\section{Saturable resonant loss from two-level systems}

A two-level system in a disordered solid absorbs sound when its energy splitting matches the phonon energy. A strong wave equalises the two populations and so reduces the absorption. The derivation below turns these two statements into a formula for the quality factor $Q$ of a resonator. It goes from one driven system to the whole distribution, and then to a resonator with damaged surfaces.

\subsection{Premises and conventions}

\textbf{P1. Systems.} The two-level systems are independent. Each has an asymmetry energy $\Delta$ and a tunnelling energy $\Delta_0$. In the basis of its two wells,
\begin{equation}
H_0=\tfrac12\left(\Delta\,\sigma_z+\Delta_0\,\sigma_x\right),\qquad E=\sqrt{\Delta^2+\Delta_0^2},
\label{H0}
\end{equation}
where $E$ is the splitting of the eigenstates.

\textbf{P2. Distribution.} The number of systems per volume, per $d\Delta\,d\Delta_0$, is
\begin{equation}
P(\Delta,\Delta_0)=\frac{P_0}{\Delta_0},\qquad \Delta\ge 0,\quad \Delta_0>0 .
\label{dist}
\end{equation}
The spectral density $P_0$ has the unit of one over energy and volume. Both orientations of a double well are counted together under $\Delta\ge0$. The lower cut-off of $\Delta_0$ is taken to zero relative to $\hbar\omega$.

\textbf{P3. Field.} A travelling plane wave of angular frequency $\omega$ and speed $v$ runs through a medium of density $\rho$. Its strain amplitude $e_0$ is the same everywhere. With the time origin chosen separately at each place, the strain is $e_0\cos\omega t$. It couples through the deformation potential $g$:
\begin{equation}
H_1=g\,e_0\cos(\omega t)\,\sigma_z .
\label{H1}
\end{equation}
The strain therefore shifts $\Delta$ by $2g$ times the strain. Coupling to electric fields is set to zero.

\textbf{P4. Relaxation.} Populations relax in a time $T_1$ by emission and absorption of single phonons from a bath at temperature $T$. Coherence decays in a time $T_2$ that is common to all resonant systems.

\textbf{P5. Weak coupling and narrow lines.} The results are leading terms for $ge_0\ll\hbar\omega$ and for a line width, including power broadening, far below $\omega$. The times $T_1$ and $T_2$ vary little with $E$ across the line.

\subsection{Step 1: coupling between eigenstates}

Define $u=\Delta_0/E$, so that $0<u\le1$ and $\Delta/E=\sqrt{1-u^2}$. Rotating the basis by the angle $\theta$ with $\cos\theta=\Delta/E$ and $\sin\theta=\Delta_0/E$ turns $H_0$ into $\tfrac12E\sigma_z$. The same rotation turns the operator $\sigma_z$ of equation \eqref{H1} into $\sqrt{1-u^2}\,\sigma_z-u\,\sigma_x$. Reversing the sign of one eigenvector changes the sign of the second term, which gives
\begin{equation}
H=\tfrac12E\,\sigma_z+g e_0\cos(\omega t)\left[\sqrt{1-u^2}\,\sigma_z+u\,\sigma_x\right].
\label{Heig}
\end{equation}

The diagonal drive modulates the phase between the eigenstates by an amount of order $ge_0/\hbar\omega$, so by P5 it drops out at leading order. The off-diagonal drive has the Rabi frequency
\begin{equation}
\Omega=\frac{g e_0 u}{\hbar}.
\label{rabi}
\end{equation}

\subsection{Step 2: steady state of one driven system}

Let $(X,Y,Z)$ be the expectation values of the Pauli matrices in a frame that rotates at $\omega$ about the $z$ axis. Let $\delta=\omega-E/\hbar$ be the detuning. The linear drive $\hbar\Omega\cos(\omega t)\sigma_x$ is a sum of two counter-rotating parts. By P5 the part that rotates against the precession averages out. The remaining Hamiltonian is $\tfrac12\hbar(-\delta\sigma_z+\Omega\sigma_x)$, and with relaxation the equations of motion are
\begin{equation}
\begin{aligned}
\dot X&=\delta Y-X/T_2,\\
\dot Y&=-\delta X-\Omega Z-Y/T_2,\\
\dot Z&=\Omega Y-(Z-Z_0)/T_1 .
\end{aligned}
\label{bloch}
\end{equation}
The equilibrium value follows from the Boltzmann populations of the two levels:
\begin{equation}
Z_0=-\tanh\frac{E}{2k_BT}.
\label{Z0}
\end{equation}
Holding $Z_0$ at the undriven splitting selects the resonant loss. The relaxation loss, which comes from a modulated equilibrium, is a separate contribution.

In the steady state the first line gives $X=\delta T_2Y$. The second then gives $Y(1+\delta^2T_2^2)=-\Omega T_2Z$. The third gives $Z=Z_0+\Omega T_1Y$. Eliminating $Z$,
\begin{equation}
Y=\frac{\Omega T_2\tanh(E/2k_BT)}{1+\delta^2T_2^2+\Omega^2T_1T_2}.
\label{Y}
\end{equation}

The power taken from the wave is the mean of $\langle\partial H/\partial t\rangle$. In the laboratory frame $\langle\sigma_x\rangle=X\cos\omega t-Y\sin\omega t$. The mean power is therefore
\begin{equation}
p=\left\langle-\hbar\Omega\omega\sin\omega t\,(X\cos\omega t-Y\sin\omega t)\right\rangle=\tfrac12\hbar\omega\,\Omega Y .
\label{power}
\end{equation}
The cosine term averages to zero, and the mean of $\sin^2\omega t$ is one half. The sign is positive: a system in thermal contact with the bath absorbs.

\subsection{Step 3: the saturation parameter}

The golden rule makes the one-phonon relaxation rate proportional to the squared off-diagonal coupling, hence to $u^2$. Its other factors are the phonon density of states and the phonon occupation at energy $E$, which do not contain $u$. Hence
\begin{equation}
\frac1{T_1}=\frac{u^2}{T_{1m}},
\label{T1}
\end{equation}
where $T_{1m}$ is the relaxation time of a symmetric system, $u=1$, at $E=\hbar\omega$. It is the shortest relaxation time among the resonant systems.

Equations \eqref{rabi} and \eqref{T1} now give
\begin{equation}
\Omega^2T_1T_2=\frac{g^2e_0^2\,T_{1m}T_2}{\hbar^2}\equiv s .
\label{s}
\end{equation}
The factor $u^2$ has cancelled. A weakly coupled system is driven less, but it also relaxes more slowly in the same proportion. All resonant systems thus saturate at the same strain.

The intensity of the wave is its energy density times $v$. Kinetic and elastic energy densities each average to $\tfrac14\rho v^2e_0^2$, so the stored energy density and the intensity are
\begin{equation}
w=\tfrac12\rho v^2e_0^2,\qquad I=\tfrac12\rho v^3e_0^2 .
\label{energy}
\end{equation}
Writing $s=I/I_c$ defines the critical intensity:
\begin{equation}
I_c=\frac{\hbar^2\rho v^3}{2g^2\,T_{1m}T_2}.
\label{Ic}
\end{equation}

\subsection{Step 4: sum over the distribution}

Change variables from $(\Delta,\Delta_0)$ to $(E,u)$ by $\Delta=E\sqrt{1-u^2}$ and $\Delta_0=uE$. The Jacobian is $E/\sqrt{1-u^2}$, and therefore
\begin{equation}
\frac{P_0}{\Delta_0}\,d\Delta\,d\Delta_0=\frac{P_0}{u\sqrt{1-u^2}}\,dE\,du .
\label{density}
\end{equation}
The density does not depend on $E$. The absorbed power per volume follows from equations \eqref{Y}, \eqref{power} and \eqref{density}:
\begin{equation}
\mathcal P=\frac{\hbar\omega P_0}{2}\int_0^1\!\frac{du}{u\sqrt{1-u^2}}\int_0^\infty\! dE\;
\frac{\Omega^2T_2\tanh(E/2k_BT)}{1+\delta^2T_2^2+s}.
\label{double}
\end{equation}

The inner integrand is concentrated around $E=\hbar\omega$ with half width $\hbar\sqrt{1+s}/T_2$. By P5 the hyperbolic tangent may be taken at $E=\hbar\omega$ and the range of $\delta$ extended to the whole real line. With $dE=\hbar\,d\delta$ in magnitude and $x=\delta T_2$,
\begin{equation}
\int_{-\infty}^{\infty}\frac{T_2\,d\delta}{1+\delta^2T_2^2+s}
=\int_{-\infty}^{\infty}\frac{dx}{1+s+x^2}=\frac{\pi}{\sqrt{1+s}} .
\label{lorentz}
\end{equation}
The square root has a direct reading. Saturation lowers the absorption at the line centre by the factor $1+s$, while power broadening brings in more systems by the factor $\sqrt{1+s}$.

The remaining integral contains $\Omega^2=(ge_0/\hbar)^2u^2$:
\begin{equation}
\int_0^1\frac{u^2\,du}{u\sqrt{1-u^2}}=\left[-\sqrt{1-u^2}\right]_0^1=1 .
\label{uint}
\end{equation}
The factor $u^2$ removes the divergence of the density at small $u$, so the limit of a vanishing cut-off is finite. Collecting the factors,
\begin{equation}
\mathcal P=\frac{\pi}{2}\,\omega P_0g^2e_0^2\,
\frac{\tanh(\hbar\omega/2k_BT)}{\sqrt{1+I/I_c}} .
\label{absorbed}
\end{equation}

\subsection{Step 5: quality factor}

The quality factor is defined by $1/Q=\mathcal P/(\omega w)$. Dividing equation \eqref{absorbed} by $\omega w$ from equation \eqref{energy} cancels $e_0^2$ and gives
\begin{equation}
\boxed{\;\frac1Q=\pi C\,\frac{\tanh(\hbar\omega/2k_BT)}{\sqrt{1+I/I_c}},\qquad C=\frac{P_0g^2}{\rho v^2}\;}
\label{main}
\end{equation}
for a medium filled with two-level systems.

Three consequences follow.

\begin{itemize}
\item For $I\ll I_c$ the loss does not depend on the drive. If also $\hbar\omega\ll2k_BT$, it tends to $\pi C\hbar\omega/2k_BT$: warming equalises the populations and lowers the resonant loss.
\item For $I\gg I_c$ the loss is proportional to $1/e_0$, so the absorbed power grows as $e_0$ instead of $e_0^2$.
\item At fixed temperature, $Q^2=Q_0^2(1+I/I_c)$ with $Q_0$ the low-drive value. A plot of the squared resonant quality factor against intensity is a straight line, and the ratio of intercept to slope is $I_c$.
\end{itemize}

\subsection{What the common coherence time does}

Suppose instead that population decay alone limits coherence, so that $T_2=2T_1$. Then $\Omega^2T_1T_2=a/u^2$ with $a=2(ge_0T_{1m}/\hbar)^2$, and $u$ no longer cancels. The factor $1/\sqrt{1+s}$ is replaced by
\begin{equation}
G(a)=\int_0^1\frac{u^2\,du}{\sqrt{1-u^2}\,\sqrt{u^2+a}},\qquad
\sqrt a\,G(a)\to\frac{\pi}{4}\quad(a\to\infty).
\label{G}
\end{equation}
A square-root law with the same strong-drive limit would be $1/\sqrt{1+16a/\pi^2}$. At $a=1$ it gives 0.618, whereas $G(1)$ is 0.599. The strong-drive loss still falls as $1/e_0$, but the curve between the limits differs. The common $T_2$ of P4 is thus what gives equation \eqref{main} its form.

\subsection{Resonator with damaged surfaces}

Let the two-level systems occupy damaged layers of thickness $t_d$ on the top and bottom faces of a plate of total thickness $h$. The layers have the density and stiffness of the interior, and the wave amplitude is uniform through the thickness. Absorption then takes place in the fraction
\begin{equation}
\eta=\frac{2t_d}{h}
\label{eta}
\end{equation}
of the volume, while energy is stored in all of it. The loss of the resonator is
\begin{equation}
\frac1Q=\eta\,\pi C\,\frac{\tanh(\hbar\omega/2k_BT)}{\sqrt{1+I/I_c}} .
\label{surface}
\end{equation}

\subsection{Numerical illustration: a lithium niobate ring at 2 GHz}

Consider a model of a lithium niobate ring resonator in which one acoustic wave circulates in one direction. The strain amplitude of this wave is taken to be uniform along the ring and over its cross-section. The plate is 200 nm thick, the temperature is 20 mK, and the strain amplitude is 10⁻⁹.

The model treats the plate as isotropic and leaves out its piezoelectric fields. Its parameters are assumed:

\begin{itemize}
\item density 4600 kg/m$^3$ and wave speed 4000 m/s;
\item damaged layers of 4 nm on each face;
\item spectral density 10⁴⁵ J$^{-1}$m$^{-3}$ and deformation potential 1 eV;
\item $T_{1m}$ of 20000 ns and $T_2$ of 1000 ns.
\end{itemize}

\textbf{Premises.} The ratio $ge_0/\hbar\omega$ is 1.21 × 10⁻⁴, and the broadened half width divided by $\omega$ is 5.47 × 10⁻⁴, so both small quantities of P5 are below one thousandth. Since $1/T_2$ is the sum of $1/(2T_1)$ and a pure dephasing rate, population decay supplies at most 2.50\,\% of it. A common pure dephasing rate thus makes $T_2$ common to within this share.

\textbf{Strength of the loss.} The coupling constant $C$ is 3.49 × 10⁻⁴, the layers fill 4\,\% of the volume, and the thermal factor $\tanh(\hbar\omega/2k_BT)$ is 0.984. At low drive, equation \eqref{surface} gives $1/Q_0$ of 4.31 × 10⁻⁵, or $Q_0$ of 2.32 × 10⁴.

\textbf{Saturation.} Equation \eqref{Ic} gives a critical intensity of 3.19 × 10⁻⁶ W/m$^2$. The wave carries 1.47 × 10⁻⁴ W/m$^2$, so $I/I_c$ is 46.2. The loss falls by the factor $\sqrt{1+I/I_c}$, which is 6.87, to
\begin{equation}
\frac1Q=\frac{1}{Q_0\sqrt{1+I/I_c}} .
\label{numeric}
\end{equation}
Its value is 6.28 × 10⁻⁶, which corresponds to a resonant quality factor of 1.59 × 10⁵.

The plot below shows the resonant loss of equation \eqref{surface} against intensity, together with its two limits, at 2 GHz and 20 mK with the assumed parameters held fixed. The two limits cross at $I_c$, where the full loss lies below both by the factor $\sqrt2$. At the intensity of the example the loss already lies close to the strong-drive limit, which falls as $1/\sqrt I$.

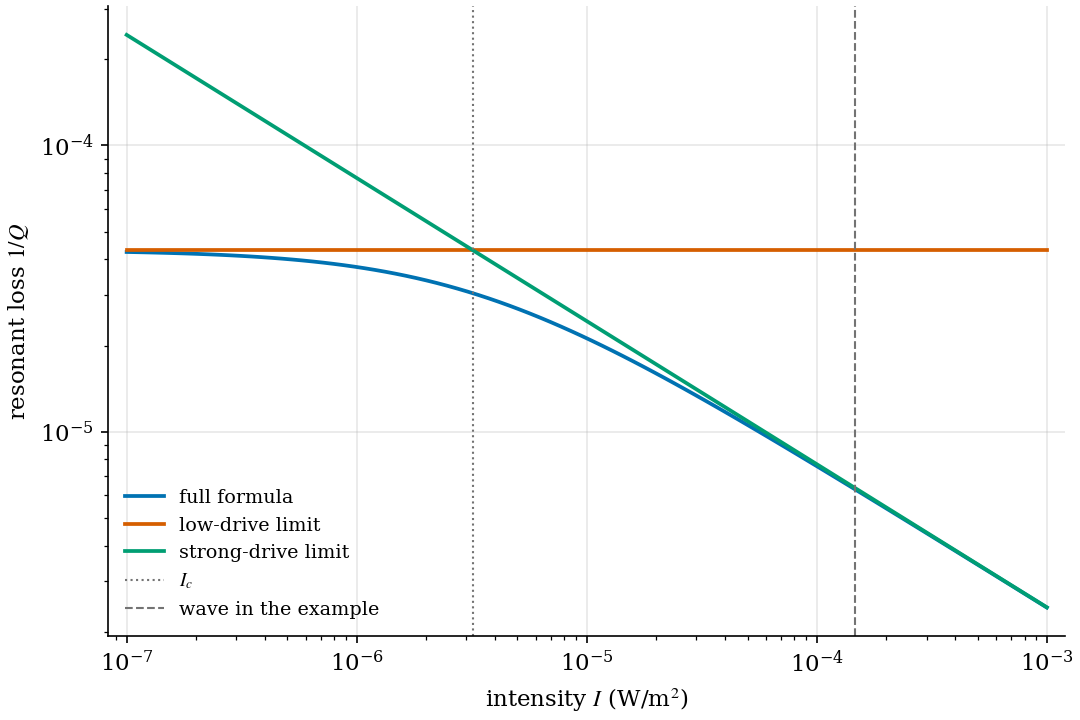

\textbf{Check of the narrow-line step.} Equation \eqref{double} can be integrated numerically over all positive $E$ with the full hyperbolic tangent, holding $T_{1m}$ and $T_2$ at their resonant values. The resulting loss is 6.28 × 10⁻⁶, which agrees with equation \eqref{surface} to within one part in a thousand. These values belong to the model with its assumed parameters.